# Thermodynamics of ideal fermions in a harmonic trap

**Student:** A trapped gas has no walls and no fixed volume. What sets its Fermi energy and its heat capacity?

**Lecturer:** The particle number and the trap frequencies take over that role. Consider $N$ identical fermions of mass $m$, all in one internal state, as a model of a fully polarised gas of Er-167 or Dy-161. We assume that they do not interact, that they are in thermal equilibrium, and that each has the Hamiltonian

$$H=\sum_{i=x,y,z}\left(\frac{p_i^2}{2m}+\frac12 m\omega_i^2x_i^2\right).$$

All energies, including the chemical potential $\mu$, are measured from the bottom of the potential. With $k$ for Boltzmann's constant, write

$$\omega=(\omega_x\omega_y\omega_z)^{1/3},\quad \beta=\frac1{kT},\quad \eta=\beta\mu,\quad z=e^{\eta},\quad t=\frac{kT}{E_F},$$

where the Fermi energy $E_F$ is $\mu$ at $T=0$. The heat capacity $C$ is taken at fixed $N$ and fixed trap frequencies. The answers will involve the polylogarithm,

$$f_\nu(\eta)\equiv-\mathrm{Li}_\nu(-z)=\sum_{j=1}^\infty\frac{(-1)^{j+1}z^j}{j^\nu},\tag{1}$$

defined by this series for $z<1$ and by analytic continuation for larger $z$. Differentiating term by term gives $df_\nu/d\eta=f_{\nu-1}$.

## First route: counting the oscillator levels

**Lecturer:** The one-particle energies are $\varepsilon=\sum_i\hbar\omega_i(j_i+\tfrac12)$ with $j_i=0,1,2,\dots$ We first count the states below a given energy.

**Student:** That spectrum depends on three frequencies separately. Why should their geometric mean be enough?

**Lecturer:** Plot each state as a point with coordinates $j_i+\tfrac12$. The points are the centres of unit cubes that fill the positive octant. States with energy up to $\varepsilon$ lie in a tetrahedron whose edges along the axes are $\varepsilon/\hbar\omega_i$. Its volume contains the product of the frequencies:

$$G(\varepsilon)=\frac{\varepsilon^3}{6(\hbar\omega)^3},\qquad g(\varepsilon)=\frac{dG}{d\varepsilon}=\frac{\varepsilon^2}{2(\hbar\omega)^3}.\tag{2}$$

**Student:** A volume is not a count. The slanted face cuts through cubes.

**Lecturer:** Within one cube the energy differs from its central value by at most the zero-point energy $\varepsilon_0=\hbar(\omega_x+\omega_y+\omega_z)/2$. For $\varepsilon>\varepsilon_0$ the true count therefore lies between $G(\varepsilon-\varepsilon_0)$ and $G(\varepsilon+\varepsilon_0)$, and its ratio to $G(\varepsilon)$ tends to 1 as $\varepsilon/\varepsilon_0$ grows. We adopt $g$ as the density of states and replace sums over states by integrals.

Now use the grand canonical ensemble. Each state holds zero or one particle, so it contributes a factor $1+ze^{-\beta\varepsilon}$ to the grand partition function and has the mean occupation $n(\varepsilon)=1/(e^{\beta\varepsilon-\eta}+1)$. The grand potential is

$$\Omega=-kT\int_0^\infty g\,\ln(1+ze^{-\beta\varepsilon})\,d\varepsilon=-\int_0^\infty G\,n\,d\varepsilon.$$

The second form follows by parts, with boundary terms that vanish at both ends. Since $G=\varepsilon g/3$, it says that $\Omega=-E/3$, where $E=\int\varepsilon gn\,d\varepsilon$ is the energy.

**Student:** I see no polylogarithm yet.

**Lecturer:** For $z<1$, expand the occupation as a geometric series and integrate term by term. Comparison with (1) gives

$$\int_0^\infty\frac{x^{\nu-1}\,dx}{e^{x-\eta}+1}=\Gamma(\nu)f_\nu(\eta),$$

and since both sides are analytic this holds for all real $\eta$. Put $x=\beta\varepsilon$ in $N=\int gn\,d\varepsilon$ and in $E$:

$$N=-\left(\frac{kT}{\hbar\omega}\right)^3\mathrm{Li}_3(-z),\qquad E=-3kT\left(\frac{kT}{\hbar\omega}\right)^3\mathrm{Li}_4(-z).\tag{3}$$

The entropy follows from $\Omega=E-TS-\mu N$:

$$TS=\tfrac43E-\mu N.\tag{4}$$

At $T=0$ the occupation is a step at $E_F$, so $N=G(E_F)$ and

$$E_F=\hbar\omega\,(6N)^{1/3}.\tag{5}$$

With this, the first of equations (3) becomes $6t^3f_3(\eta)=1$. Because $f_3$ rises monotonically from zero to infinity, each $t$ fixes one $\eta$.

**Student:** At low temperature $z$ is huge and the series (1) diverges. How do you get anything out of it?

**Lecturer:** Use Sommerfeld's method on the integrals. For $\mu>0$, split $n$ into a step at $\mu$, particles above it and holes below it. At a distance $xkT$ from $\mu$, the particle and hole probabilities are both $1/(e^x+1)$. For a power $\varepsilon^\ell$ this gives

$$\int_0^\infty\varepsilon^\ell n\,d\varepsilon=\frac{\mu^{\ell+1}}{\ell+1}+kT\int_0^\infty\frac{(\mu+xkT)^\ell-(\mu-xkT)^\ell}{e^x+1}\,dx+r_\ell.$$

**Student:** You have let the holes run to negative energies, where there are no states.

**Lecturer:** The remainder $r_\ell$ takes that part back. It is the hole integral over $x>\eta$, and $1/(e^x+1)<e^{-x}$ bounds it by $|r_\ell|<\ell!\,(kT)^{\ell+1}e^{-\eta}$. As $t\to0$ we have $\eta t\to1$, so it vanishes faster than any power of $t$, and we drop it.

For $\ell=2$ the numerator is $4\mu kTx$, and for $\ell=3$ it is $6\mu^2kTx+2(kT)^3x^3$. The integrals of $x/(e^x+1)$ and $x^3/(e^x+1)$ are $\pi^2/12$ and $7\pi^4/120$. Hence

$$N=\frac{\mu^3+\pi^2\mu(kT)^2}{6(\hbar\omega)^3},\qquad E=\frac{\mu^4+2\pi^2\mu^2(kT)^2+\frac7{15}\pi^4(kT)^4}{8(\hbar\omega)^3}.$$

Set $u=\mu/E_F$ and $a=\pi^2t^2$. The first equation reads $u^3+au=1$. Inserting $u=1-a/3$ makes its left side $1-a^3/27$, so this value solves it through order $a^2$:

$$\mu=E_F\left[1-\frac{\pi^2t^2}{3}+O(t^6)\right].\tag{6}$$

The second reads $E=\tfrac34NE_F(u^4+2au^2+\tfrac7{15}a^2)$. The coefficient of $a$ in the bracket is $-\tfrac43+2=\tfrac23$, and that of $a^2$ is $\tfrac23-\tfrac43+\tfrac7{15}=-\tfrac15$. Thus

$$E=\frac34NE_F\left[1+\frac{2\pi^2t^2}{3}-\frac{\pi^4t^4}{5}+O(t^6)\right].\tag{7}$$

Differentiating (7) gives $C$, and putting (6) and (7) into (4) gives $S$:

$$C=\pi^2Nkt\left[1-\frac{3\pi^2t^2}{5}+O(t^4)\right],\qquad S=\pi^2Nkt\left[1-\frac{\pi^2t^2}{5}+O(t^4)\right].\tag{8}$$

**Student:** Two different quantities with the same leading term look suspicious.

**Lecturer:** They are tied by $C=T\,\partial S/\partial T$. That operation leaves a linear term unchanged and triples a cubic one, as (8) shows.

For $t\gg1$, the condition $6t^3f_3=1$ makes $z$ small, with $z=1/(6t^3)+O(t^{-6})$. The series (1) gives $f_4/f_3=1+z/16+O(z^2)$, and (3) gives $E=3NkTf_4/f_3$. Therefore

$$E=3NkT\left[1+\frac1{96t^3}+O(t^{-6})\right],\qquad C=3Nk\left[1-\frac1{48t^3}+O(t^{-6})\right].\tag{9}$$

The heat capacity approaches $3Nk$ from below.

## Second route: maximum entropy in phase space

**Student:** All of that rests on the oscillator spectrum and on a particle reservoir. Suppose I grant you neither.

**Lecturer:** Then fix $N$ and $E$ and work in classical phase space, with one quantum premise: a cell of volume $(2\pi\hbar)^3$ holds at most one fermion. The number of cells in a volume element is $d\Gamma=d^3x\,d^3p/(2\pi\hbar)^3$.

Introduce a six-dimensional vector $\mathbf Q$ with components $p_i/\sqrt{2m}$ and $\omega_ix_i\sqrt{m/2}$. Each product $dx_i\,dp_i$ acquires a factor $2/\omega_i$, and the mass cancels:

$$H=|\mathbf Q|^2,\qquad d\Gamma=\frac{d^6Q}{(\pi\hbar\omega)^3}.$$

The state of lowest energy fills a ball around the origin. A six-dimensional ball of radius $\sqrt\varepsilon$ has volume $\pi^3\varepsilon^3/6$ and so contains $\varepsilon^3/6(\hbar\omega)^3$ cells. The derivative of this number is $\varepsilon^2/2(\hbar\omega)^3$, and setting the number equal to $N$ gives $E_F=\hbar\omega(6N)^{1/3}$. We have recovered (2) and (5) without an eigenvalue.

**Student:** You still need the Fermi distribution, and you got that from the grand partition function.

**Lecturer:** We can get it by counting arrangements. Collect the cells into groups of $M\gg1$ with nearly equal energy. If a fraction $\rho$ of a group is occupied, there are $\binom{M}{M\rho}$ arrangements. Stirling's formula turns the logarithm of their product over all groups into

$$S=-k\int\big[\rho\ln\rho+(1-\rho)\ln(1-\rho)\big]\,d\Gamma.$$

Maximise this at fixed $N=\int\rho\,d\Gamma$ and $E=\int H\rho\,d\Gamma$. With multipliers $\beta$ and $-\beta\mu$, the condition for every variation of $\rho$ is

$$\delta S=k\beta\,(\delta E-\mu\,\delta N).\tag{10}$$

Comparison with $dE=T\,dS+\mu\,dN$ identifies $\beta$ as $1/kT$ and $\mu$ as the chemical potential. Point by point, (10) requires $\ln[(1-\rho)/\rho]=\beta(H-\mu)$, so

$$\rho=\frac1{e^{\beta H-\eta}+1}.$$

The entropy is strictly concave in $\rho$, so this stationary point is the maximum.

**Student:** Without a grand potential, you now have to integrate those logarithms to find $S$.

**Lecturer:** One particular variation spares us that. Stretch the distribution, replacing $\rho(\mathbf Q)$ by $\rho(\mathbf Q/\lambda)$. Both $N$ and $S$ are multiplied by $\lambda^6$. The energy is multiplied by $\lambda^8$, because $H$ is quadratic in $\mathbf Q$. Applying (10) at $\lambda=1$ gives $6TS=8E-6\mu N$, which is (4).

**Student:** If you now integrate over the radius and expand about the Fermi surface, you are repeating the first route.

**Lecturer:** We shall use a contour integral and six Gaussians instead. For $0<\mathrm{Re}\,s<1$, Euler's integral is $\int_0^\infty y^{s-1}dy/(1+y)=\pi/\sin\pi s$. Mellin inversion with $y=e^{\beta H-\eta}$ gives

$$\rho=\frac1{2\pi i}\int_{1/2-i\infty}^{1/2+i\infty}\frac{\pi}{\sin\pi s}\,e^{s\eta}\,e^{-s\beta H}\,ds.$$

On this line $|\sin\pi s|=\cosh(\pi\,\mathrm{Im}\,s)$ and $|e^{-s\beta H}|=e^{-\beta H/2}$. The joint integral over $s$ and phase space converges absolutely, so we may do phase space first. Each component of $\mathbf Q$ supplies a factor $\sqrt{\pi/s\beta}$, and differentiating with respect to $s\beta$ brings down $-H$:

$$\int e^{-s\beta H}d\Gamma=\frac1{(s\beta\hbar\omega)^3},\qquad\int He^{-s\beta H}d\Gamma=\frac{3}{s\beta}\,\frac1{(s\beta\hbar\omega)^3}.$$

It follows that

$$N=\left(\frac{kT}{\hbar\omega}\right)^3I_3,\qquad E=3kT\left(\frac{kT}{\hbar\omega}\right)^3I_4,\qquad I_\nu(\eta)=\frac1{2\pi i}\int_{1/2-i\infty}^{1/2+i\infty}\frac{\pi e^{s\eta}\,ds}{s^\nu\sin\pi s}.$$

**Student:** How does a single integral describe both a hot gas and a cold one?

**Lecturer:** The sign of $\eta$ decides in which direction $e^{s\eta}$ decays. For $\eta<0$, move the line to the right through half-integer values of $\mathrm{Re}\,s$, so that the integral along it tends to zero. At $s=j$ the factor $\pi/\sin\pi s$ has residue $(-1)^j$, and these poles are encircled clockwise. Their sum is $\sum_{j\ge1}(-1)^{j+1}z^j/j^\nu$, the series (1). Since $I_\nu$ is analytic along the real $\eta$ axis, $I_\nu=f_\nu$ there, and we have (3).

For $\eta>0$, move the line to the left. The pole at $s=0$ is evaluated with

$$\frac{\pi}{\sin\pi s}=\frac1s+\frac{\pi^2s}{6}+\frac{7\pi^4s^3}{360}+\dots,$$

and the poles at $s=-j$ add up to $(-1)^{\nu+1}f_\nu(-\eta)$. The result is a pair of identities:

$$f_3(\eta)=\frac{\eta^3}{6}+\frac{\pi^2\eta}{6}+f_3(-\eta),$$

$$f_4(\eta)=\frac{\eta^4}{24}+\frac{\pi^2\eta^2}{12}+\frac{7\pi^4}{360}-f_4(-\eta).$$

Each last term is an alternating series of decreasing terms and is smaller than $e^{-\eta}$.

**Student:** Then finish it without borrowing (6) or (7).

**Lecturer:** The filled ball, the two integrals and the stretching relation give

$$6t^3f_3=1,\qquad\frac{\mu}{E_F}=\eta t,\qquad\frac{E}{NE_F}=3t\,\frac{f_4}{f_3},\qquad\frac{S}{Nk}=4\frac{f_4}{f_3}-\eta.\tag{11}$$

For large $\eta$, drop the exponentially small terms. The first relation becomes $t^{-3}=\eta^3+\pi^2\eta$, so $1/\eta=t+O(t^3)$ and

$$\frac{\mu}{E_F}=\left(1+\frac{\pi^2}{\eta^2}\right)^{-1/3}=1-\frac{\pi^2t^2}{3}+O(t^4).$$

In the entropy the terms in $\eta^4$ cancel, leaving

$$\frac{S}{Nk}=\frac{\pi^2\eta^2+\frac7{15}\pi^4}{\eta^3+\pi^2\eta}=\pi^2t+O(t^3).$$

Then $C=T\,\partial S/\partial T=\pi^2Nkt$ to leading order, and the energy comes last:

$$E=\tfrac34(\mu N+TS)=\tfrac34NE_F\left[1-\tfrac13\pi^2t^2+\pi^2t^2+O(t^4)\right].$$

The two corrections add to $2\pi^2t^2/3$, in agreement with (7).

For $t\gg1$ the pole at $s=1$ dominates, so $f_3$ and $f_4$ both approach $z$, and $z$ approaches $1/(6t^3)$. Then $S\to Nk[4+\ln(6t^3)]$, and $C=T\,\partial S/\partial T\to3Nk$. This is $k/2$ for each of the six quadratic terms in $H$.

**Student:** And between the two limits?

**Lecturer:** Holding $T^3f_3$ fixed gives $T\,d\eta/dT=-3f_3/f_2$. The entropy in (11) has the derivative $d(S/Nk)/d\eta=3-4f_4f_2/f_3^2$. Their product is

$$\frac{C}{Nk}=12\frac{f_4}{f_3}-9\frac{f_3}{f_2}.\tag{12}$$

Solving the first of equations (11) for $\eta$ yields these values.

| $t$ | $\mu/E_F$ | $E/NE_F$ | $S/Nk$ | $C/Nk$ |
|---|---|---|---|---|
| 0.05 | 0.992 | 0.762 | 0.491 | 0.486 |
| 0.2 | 0.869 | 0.929 | 1.849 | 1.649 |
| 1 | -1.771 | 3.031 | 5.812 | 2.941 |
| 3 | -15.260 | 9.003 | 9.088 | 2.998 |

The linear law $\pi^2t$ exceeds $C/Nk$ by 1.5 percent in the first row and by 20 percent in the second.

The heat capacity follows the linear law in the cold gas, bends below it, and levels off at $3Nk$ in the hot gas. The figure shows (12) against $t$ on logarithmic axes, at fixed $N$ and fixed trap frequencies, with the tabulated values as points. The two limiting laws cross at $t=3/\pi^2$ = 0.30, where the full result lies below both.

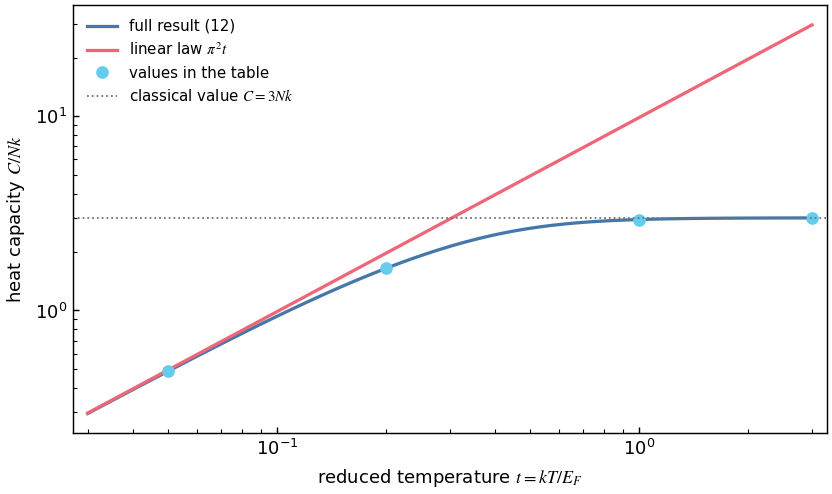

**Student:** The mass has disappeared. Does nothing distinguish erbium from dysprosium?

**Lecturer:** At equal $N$ and equal frequencies, the two model gases have the same thermodynamic functions but different sizes. The filled ball reaches along axis $i$ to $R_i=\sqrt{2E_F/m\omega_i^2}$. Take 37820 atoms and assumed trap frequencies $\omega_i/2\pi$ of 100, 200 and 400 Hz. The model then has $E_F/k$ = 585 nK. Its longest semi-axis at $T=0$ is 12.2 µm for a mass of 167 amu, representing Er-167, and 12.4 µm for 161 amu, representing Dy-161.

## What each route assumes

**Student:** The routes agree. Doesn't that prove the result for a real trapped gas?

**Lecturer:** It proves it under their premises, and several are shared: one internal state, no interactions, equilibrium, and a potential that is harmonic at all energies. Their agreement cannot test any of these.

The first route adds the quantum spectrum, the grand canonical ensemble and the replacement of sums by integrals. In that ensemble $N$ is a mean value. The states are occupied independently, so the variance of the particle number is $\sum n(1-n)\le N$, and its relative fluctuation is at most $N^{-1/2}$.

The second route adds the cell of volume $(2\pi\hbar)^3$, the use of the classical energy for each cell, and the identification of equilibrium with the most probable distribution. Stirling's formula requires many occupied and many empty cells in the groups that carry the entropy, while $H$ must vary by much less than $kT$ within a group. The stretching argument and the Gaussian integrals both use the quadratic form of $H$.

**Student:** So each has smoothed away the levels. Can either tell me what that costs?

**Lecturer:** The first can, because it still has the levels to compare with. Before smoothing, $N=\sum n$, and $\Omega=E-TS-\mu N$ gives $S=k\sum\sigma(x)$, where

$$\sigma(x)=\ln(1+e^{-x})+\frac{x}{e^x+1},\qquad x=\beta(\varepsilon-\mu).$$

We have $|d\ln n/dx|=1-n\le1$. Also $\sigma$ is even in $x$, and $|d\sigma/dx|=|x|\,n(1-n)\le\sigma$. Within a unit cube, $x$ differs from its central value by at most $\beta\varepsilon_0$. So at given $\mu$ and $T$, the ratio of sum to integral lies between $e^{-\beta\varepsilon_0}$ and $e^{\beta\varepsilon_0}$, for both $N$ and $S$. The condition $kT\gg\varepsilon_0$ is sufficient, and by (5) it is met as $N\to\infty$ at fixed $t$ and fixed frequency ratios.

**Student:** But your linear law is a statement about $T\to0$. At fixed $N$ that violates the condition.

**Lecturer:** It does, and the level sums show the consequence. Take an isotropic trap, whose shell $j$ has energy $(j+\tfrac32)\hbar\omega$ and contains $(j+1)(j+2)/2$ states. Our 37820 atoms fill the lowest 60 shells. At $t$ = 0.05, where $kT$ = 3.05 $\hbar\omega$, the ratio of sum to integral at the same $\mu$ and $T$ is 0.99980 for $N$ and 0.99993 for $S$.

Now lower the temperature to $kT=\hbar\omega/20$, with $\mu$ midway between the last filled shell and the first empty one. Every state has $|x|\ge\hbar\omega/2kT$, so the entropy falls exponentially on cooling. The summed entropy is 0.0061 times the continuum value, less than one percent of it. The second route contains no level spacing and cannot produce this fall.

Within the ideal harmonic model, then, (3), (11) and (12) are the leading behaviour for $kT\gg\varepsilon_0$. The law $C=S=\pi^2Nkt$ holds to leading order in the window $\varepsilon_0/E_F\ll t\ll1$, whose lower end shrinks as $N^{-1/3}$, and $C\to3Nk$ holds when $kT$ is large compared with both $E_F$ and $\varepsilon_0$.